# Range of the polaron-mass formula for an electron in a plane

We compare the second-order energy of a single electron, weakly coupled to bulk optical phonons, with the parabola $E(p)=E(0)+\hbar\omega\,p^2(1-\pi\alpha/8)$. Here $p$ is the total momentum in units of $\hbar/l$, with $l=3.97$ nm, so that the bare kinetic energy is $\hbar\omega\,p^2$. The layer has zero thickness and zero temperature, and the GaAs-like parameters give $\hbar\omega=36$ meV and a coupling constant $\alpha=0.0716$. The blue curve in Fig. 1(c) stays below the 1 % line up to $p\approx0.66$, or a bare kinetic energy of about 16 meV. Up to there, one corrected mass gives the energy above rest to within 1 % of the bare kinetic energy. The group velocity, which follows the slope of the band, departs from the parabola sooner.

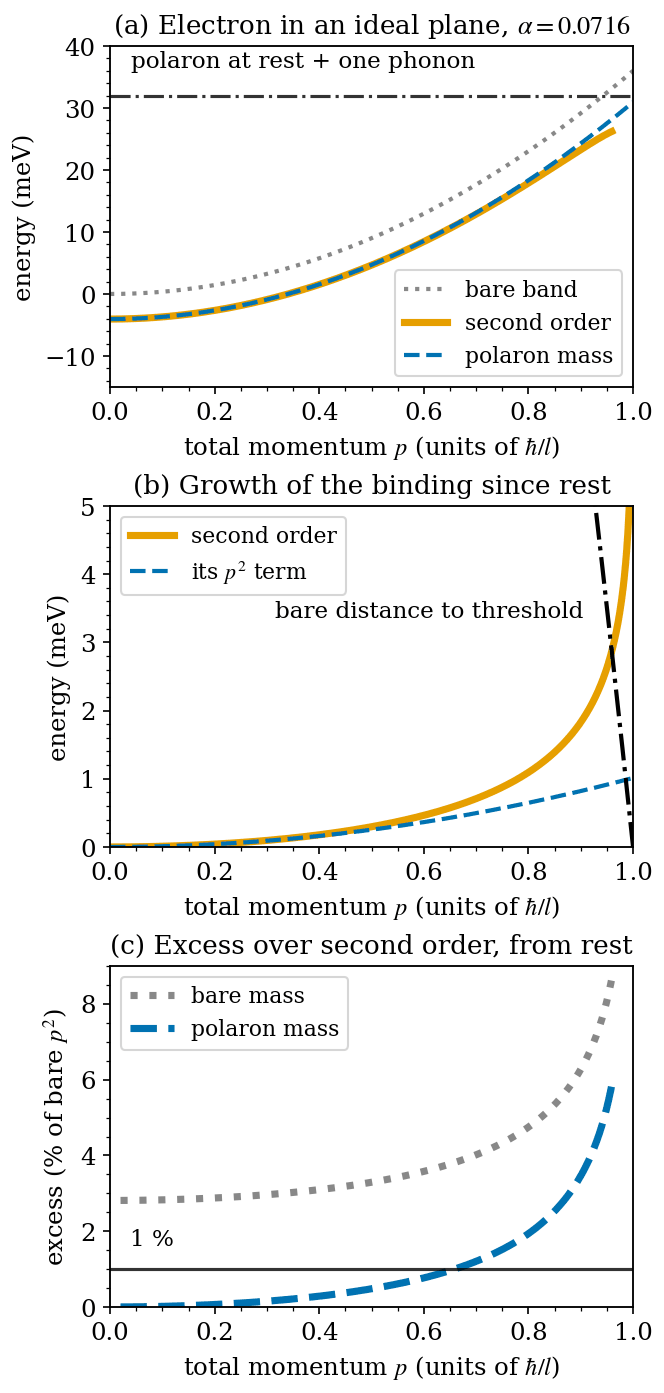

**Figure 1.** Second-order theory and the polaron-mass parabola for one electron in an ideal plane. (a) Energy against total momentum; the dash-dotted line marks a polaron at rest plus one phonon. (b) Growth of the binding since rest, with its $p^2$ term; the dash-dotted line is the bare distance to the emission threshold, $\hbar\omega(1-p^2)$. (c) Energy above rest from the bare mass and from the polaron mass, each minus the second-order result, as a percentage of the bare kinetic energy. The second-order curve in (a) and both curves in (c) end at the momentum where the solid and dash-dotted lines cross in (b).

The energy is reproduced far better than the phonon contribution to it. At $p=0.8$ in Fig. 1(b), the binding has grown by about 1.1 meV, of which the $p^2$ term supplies only 0.65 meV. The missing 0.45 meV is two fifths of the growth, but only 2 % of the 23 meV of bare kinetic energy. The shortfall widens towards $p=1$ because virtual emission of a forward phonon costs ever less energy as real emission comes within reach.

A second limit follows from the two curves in Fig. 1(c). Their vertical separation is the same at every $p$ and equals the mass correction, which can be read where the grey curve meets the left edge. The blue curve climbs to that height at $p\approx0.87$. There the corrected mass removes just half of the bare-mass error, and beyond it less than half. Since both the correction and the remaining error are proportional to $\alpha$ in second order, this momentum does not depend on the coupling, provided that the coupling is weak enough for second order to hold there. The 1 % limit does depend on it, and moves to larger $p$ as $\alpha$ decreases.